**Temperature law of the multiphonon edge of a ZnSe window**

Dear Marta,

The absorption of your ZnSe window on the high-frequency side of its lattice resonance obeys, when each absorbed photon creates $p$ phonons of one mean frequency $\omega_0$,

$$\frac{\alpha(T)}{\alpha(0)}=\frac{1-e^{-px}}{(1-e^{-x})^p},\qquad x=\frac{\hbar\omega_0}{k_BT},\qquad p=\frac{\omega}{\omega_0}. \tag{1}$$

If, in addition, successive orders at zero temperature stand in a constant ratio $r<1$, then

$$\alpha(\omega,0)=A\,e^{-(\omega/\omega_0)\ln(1/r)} . \tag{2}$$

Below I derive both statements twice, first by counting transitions and then from the time correlation of the dipole moment.

**Conventions.** All frequencies in formulas are angular; a wavenumber is $\omega/2\pi c$. The coefficient $\alpha$ is the net one, with stimulated emission subtracted. The mean phonon number is $n=1/(e^x-1)$, so that $n+1=1/(1-e^{-x})$ and $n=e^{-x}(n+1)$. The derivations hold for integer $p$. Between integers, (1) and (2) define the smooth curves that I draw through the points $\omega=p\omega_0$. The frequency $\omega_0$, the refractive index and the coupling constants are taken as independent of temperature.

## First route: counting transitions

Take $p$ different harmonic modes, all of frequency $\omega_0$, with lowering operators $a_j$. Let the dipole moment contain the product

$$D=m\prod_{j=1}^{p}(a_j+a_j^\dagger)$$

with a real constant $m$. The light field $E_0\cos\omega t$ adds $-E_0D\cos\omega t$ to the energy, and $\omega=p\omega_0$.

Multiplying out $D$ gives terms that raise $p-k$ modes and lower $k$ modes. Such a term changes the lattice energy by $(p-2k)\hbar\omega_0$. Energy conservation with one photon, $\pm p\hbar\omega_0$, selects $k=0$ for absorption and $k=p$ for stimulated emission.

Start from the state with phonon numbers $v_1,\dots,v_p$. The squared matrix element for raising every mode is $m^2\prod_j(v_j+1)$, and for lowering every mode it is $m^2\prod_jv_j$. Fermi's golden rule therefore gives the rates

$$w_\uparrow=K m^2\prod_{j}(v_j+1),\qquad w_\downarrow=K m^2\prod_{j}v_j .$$

The factor $K$ contains $E_0^2$ and the line shape that replaces the delta function. It is the same in both directions, because the two rotating parts of a real field have equal amplitude and I take one line shape for both. I also take that line shape as independent of temperature.

In thermal equilibrium the modes are independent, and each has the populations $P_v=(1-e^{-x})e^{-vx}$. The geometric series and its derivative give

$$\sum_{v=0}^\infty P_v(v+1)=\frac{1}{1-e^{-x}}=n+1,\qquad \sum_{v=0}^\infty P_v\,v=\frac{e^{-x}}{1-e^{-x}}=n .$$

The average of a product over independent modes is the product of the averages. The net rate is

$$\langle w_\uparrow\rangle-\langle w_\downarrow\rangle=Km^2\left[(n+1)^p-n^p\right]. \tag{3}$$

A crystal offers many sets of $p$ modes. Different sets lead to different final states, so their rates add. Each set carries the same bracket, and the sum replaces $m^2$ by $S_p$, the sum of all squared couplings of order $p$.

The absorbed power is $\hbar\omega$ times the net rate, and $\alpha$ is that power per volume divided by the intensity. At $T=0$ we have $n=0$ and the bracket equals 1. All other factors cancel in the ratio:

$$\frac{\alpha(T)}{\alpha(0)}=(n+1)^p-n^p=\frac{1-e^{-px}}{(1-e^{-x})^p}.$$

This is (1).

For the edge, let the refractive index and the line shape at its centre be the same for every order. The photon energy contributes a factor $p$, so that $\alpha_p(0)\propto p\,S_p$. The premise of a constant ratio reads

$$\frac{\alpha_{p+1}(0)}{\alpha_p(0)}=\frac{(p+1)S_{p+1}}{p\,S_p}=r .$$

Repeated use gives $\alpha_p(0)=\alpha_1(0)\,r^{p-1}=A\,r^p$ with $A=\alpha_1(0)/r$. Inserting $p=\omega/\omega_0$ and $r=e^{-\ln(1/r)}$ yields (2).

## Second route: the fluctuating dipole

This route uses no populations and no transition rates. Its ingredients are a commutator, the symmetry of thermal correlations in time, and the Gaussian statistics of a harmonic coordinate.

Let $q=b+b^\dagger$ be a local coordinate, where $b=\sum_kg_ka_k$ combines modes of the common frequency $\omega_0$ with real weights and $\sum_kg_k^2=1$. Then $[b,b^\dagger]=1$ and $b(t)=b\,e^{-i\omega_0t}$. Let the dipole moment be a nonlinear function of $q$, written in Hermite polynomials:

$$D=\sum_p d_p\,\mathrm{He}_p(q),\qquad e^{\lambda q-\lambda^2/2}=\sum_{p=0}^\infty\frac{\lambda^p}{p!}\mathrm{He}_p(q).$$

**Step 1: absorption from the correlation function.** For the coupling $-E(t)D$, linear response gives

$$\chi''(\omega)=\frac{1}{2\hbar}\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle[D(t),D(0)]\rangle .$$

Write $G(\omega)=\int dt\,e^{i\omega t}\langle D(t)D(0)\rangle$. In thermal equilibrium the Kubo–Martin–Schwinger relation states that the opposite operator order gives $e^{-\hbar\omega/k_BT}G(\omega)$. Hence

$$\chi''(\omega)=\frac{1}{2\hbar}\left(1-e^{-\hbar\omega/k_BT}\right)G(\omega),\qquad \alpha\propto\omega\,\chi''(\omega). \tag{4}$$

At $\omega=p\omega_0$ the bracket is $1-e^{-px}$, the numerator of (1).

**Step 2: the correlation of the coordinate.** The function $C(t)=\langle q(t)q(0)\rangle$ has two components, $C(t)=c_+e^{-i\omega_0t}+c_-e^{i\omega_0t}$, with $c_+=\langle bb^\dagger\rangle$ and $c_-=\langle b^\dagger b\rangle$. The commutator requires $c_+-c_-=1$. The Kubo–Martin–Schwinger relation, applied to $q$, requires $c_-=e^{-x}c_+$. Solving the two equations,

$$c_+=\frac{1}{1-e^{-x}}=n+1,\qquad c_-=n .$$

**Step 3: from the coordinate to the dipole.** For operators $X$, $Y$ linear in $b$ and $b^\dagger$, the commutator is a number, and $e^Xe^Y=e^{X+Y}e^{[X,Y]/2}$. Bloch's theorem for a harmonic system in equilibrium gives $\langle e^{X+Y}\rangle=e^{\langle(X+Y)^2\rangle/2}$. Together they give

$$\langle e^Xe^Y\rangle=\exp\left(\tfrac12\langle X^2\rangle+\tfrac12\langle Y^2\rangle+\langle XY\rangle\right).$$

Set $X=\lambda q(t)$ and $Y=\kappa q(0)$. Since $\langle q^2\rangle=2n+1$, multiplication by $e^{-(\lambda^2+\kappa^2)/2}$ leads to

$$\sum_{k,l}\frac{\lambda^k\kappa^l}{k!\,l!}\langle \mathrm{He}_k(q(t))\,\mathrm{He}_l(q(0))\rangle=\exp\left[n(\lambda^2+\kappa^2)+\lambda\kappa\,C(t)\right]. \tag{5}$$

**Step 4: the component at $p\omega_0$.** Take the term $\lambda^p\kappa^p$ in (5). A time factor $e^{-ip\omega_0t}$ needs at least $p$ factors $C(t)$, and each brings one $\lambda\kappa$. The available powers are then used up, so each factor must supply its part $c_+e^{-i\omega_0t}$. The coefficient is $c_+^p/p!$. Multiplication by $(p!)^2$ gives the part of $\langle D(t)D(0)\rangle$ that belongs to order $p$:

$$d_p^2\,p!\,(n+1)^p\,e^{-ip\omega_0t}. \tag{6}$$

Its Fourier transform is a line at $p\omega_0$ with weight proportional to $(1-e^{-x})^{-p}$. Insertion into (4) gives

$$\alpha_p(T)\propto p\,p!\,d_p^2\,\frac{1-e^{-px}}{(1-e^{-x})^p},$$

and division by the value at $T=0$ gives (1) again. 

**Step 5: the edge.** At $T=0$ the right side of (5) is $\exp(\lambda\kappa e^{-i\omega_0t})$. It contains equal powers of $\lambda$ and $\kappa$, so at $p\omega_0$ the order $p$ stands alone and $\alpha_p(0)\propto p\,p!\,d_p^2$. A constant ratio $r$ now means

$$\frac{d_{p+1}^2}{d_p^2}=\frac{r\,p}{(p+1)^2}.$$

With this condition on the dipole function the values $\alpha_p(0)$ form the geometric sequence $A\,r^p$, which is (2) at $p=\omega/\omega_0$.

## What the law says about temperature

The binomial theorem turns the difference $(n+1)^p-n^p$ into a polynomial in $n$ of degree $p-1$ with positive coefficients. For $p=1$ it equals 1, and the absorption does not depend on temperature. For $p=2$ it is $2n+1$, and for $p=4$ it is $4n^3+6n^2+4n+1$. For $p\ge2$ the absorption therefore rises with temperature.

For $k_BT\gg\hbar\omega_0$ we have $1-e^{-px}\to px$ and $1-e^{-x}\to x$, so

$$\frac{\alpha(T)}{\alpha(0)}\to p\left(\frac{k_BT}{\hbar\omega_0}\right)^{p-1}.$$

Upward transitions alone would grow as $T^p$. Stimulated emission removes the leading power.

At finite temperature the slope on a logarithmic plot is

$$s=\frac{d\ln\alpha}{d\ln T}=px\left(\frac{1}{e^x-1}-\frac{1}{e^{px}-1}\right), \tag{7}$$

which tends to $p-1$ as $x\to0$.

Combining (1) with (2) gives the edge at any temperature:

$$\alpha(\omega,T)=A\left(1-e^{-\hbar\omega/k_BT}\right)\exp\left\{-\frac{\omega}{\omega_0}\left[\ln\frac1r-\ln(n+1)\right]\right\}. \tag{8}$$

Heating increases $n$ and reduces the square bracket. The exponential factor becomes flatter.

## Numbers for your window

The compiled values by Talwar (2016) are 252 cm$^{-1}$ for the longitudinal and 213 cm$^{-1}$ for the transverse optical frequency of ZnSe. As an assumed mean I weight the longitudinal branch once and the transverse branch twice, which gives 226 cm$^{-1}$. The predictions below belong to this one-frequency model. At 300 K it has $x$ = 1.08 and $n$ = 0.511.

The table lists $\alpha(T)/\alpha(0)$ from (1) and the slope $s$ from (7).

| $p$ | wavelength (µm) | 80 K | 300 K | 500 K | $s$ at 300 K |
|---|---|---|---|---|---|
| 3 | 14.7 | 1.05 | 3.32 | 7.85 | 1.53 |
| 4 | 11.1 | 1.07 | 5.15 | 17.7 | 2.16 |
| 5 | 8.85 | 1.09 | 7.85 | 38.5 | 2.75 |

For $p=4$ the slope at 300 K lies below the limiting value 3. Between 300 K and 500 K the model predicts an increase by a factor of 3.44, whereas a pure $T^3$ law would give 4.63.

$\alpha(T)/\alpha(0)$ from (1) is plotted against temperature for $p=3$, 4 and 5 with the mean frequency fixed at 226 cm$^{-1}$, together with the high-temperature limit $p(k_BT/\hbar\omega_0)^{p-1}$ for $p=4$. All three orders start close to 1 at 80 K and rise on heating, the higher orders more steeply. The full result for $p=4$ approaches its limit from above, which is why its slope at 300 K is still below 3.

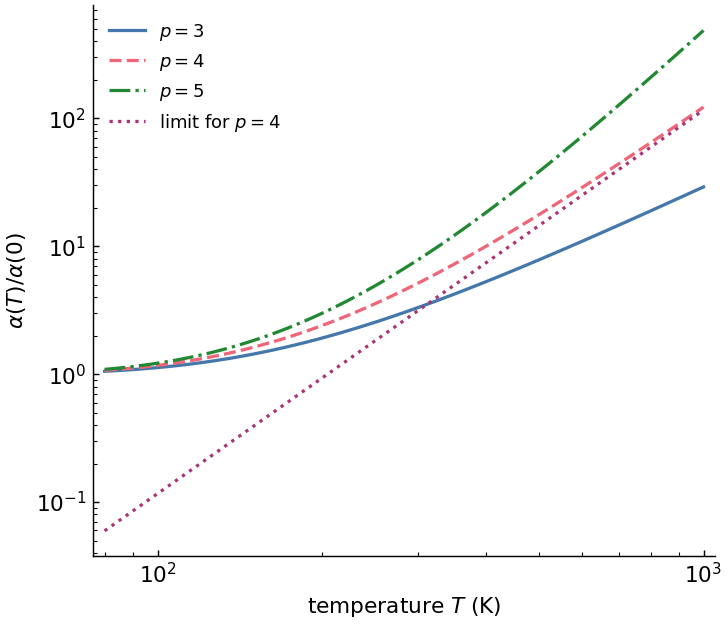

Suppose your reading contains a background that does not depend on temperature. Three temperatures then suffice to remove both the background and the unknown $\alpha(0)$, through

$$Q=\frac{\alpha(T_3)-\alpha(T_2)}{\alpha(T_2)-\alpha(T_1)} .$$

With $T_1,T_2,T_3$ equal to 80, 300 and 500 K, the fourth order gives $Q$ = 3.08. The pure $T^3$ law gives 3.70, so this quotient distinguishes the two without an absolute calibration.

For the spectral edge I use an assumed ratio $r$ = 0.02. At $T=0$ the absorption falls by a factor $e$ over $\omega_0/\ln(1/r)$, which is 57.8 cm$^{-1}$. At 300 K the exponential factor in (8) needs 64.6 cm$^{-1}$ for the same fall.

## What each route assumes

Both routes assume harmonic modes in thermal equilibrium, one frequency $\omega_0$, weak light, temperature-independent constants, and lines narrow enough for different orders not to overlap. Both take the constant ratio $r$ as a premise; neither derives it from the forces in the crystal. They differ in the form of the coupling and in the processes they set aside.

**The first route** assumes that the $p$ phonons enter different modes. It leaves out products of $p+2$ modes in which $p+1$ phonons are created and one is destroyed, although these also absorb at $p\omega_0$. There are $p+2$ choices for the destroyed phonon, and each has the net thermal factor

$$(n+1)^{p+1}n-n^{p+1}(n+1)=n(n+1)\left[(n+1)^p-n^p\right].$$

The constant ratio gives $S_{p+2}/S_p=r^2p/(p+2)$. Relative to the result kept, the omitted contribution is therefore $r^2\,p\,n(n+1)$. For $p=4$, the assumed $r$ and 300 K this is 0.00124.

**The second route** assumes that the whole dipole moment depends on one local coordinate. Several quanta may then enter the same mode. The price is interference: at $T>0$, $\mathrm{He}_{p+2}$ and $\mathrm{He}_p$ reach the same final state. The terms $\lambda^{p+2}\kappa^p$ and $\lambda^p\kappa^{p+2}$ in (5) each contribute $d_pd_{p+2}\,(p+2)!\,n(n+1)^p$ at $p\omega_0$. Divided by (6), their sum is

$$2n(p+1)(p+2)\frac{d_{p+2}}{d_p}=\pm\,2nr\sqrt{p(p+1)},$$

where the condition of Step 5 was used twice and the sign is that of $d_{p+2}/d_p$. For the same $p$, $r$ and temperature its magnitude is 0.0914, larger than the omitted contribution of the first route. Equation (1) follows from the second route when this interference and the terms of higher order in $r$ are left out.

Relative to (1), the term omitted in the first route grows as $n(n+1)$ and raises the absorption; the one omitted in the second route grows in magnitude as $n$ and raises or lowers the absorption according to its sign.

Yours,
Jonas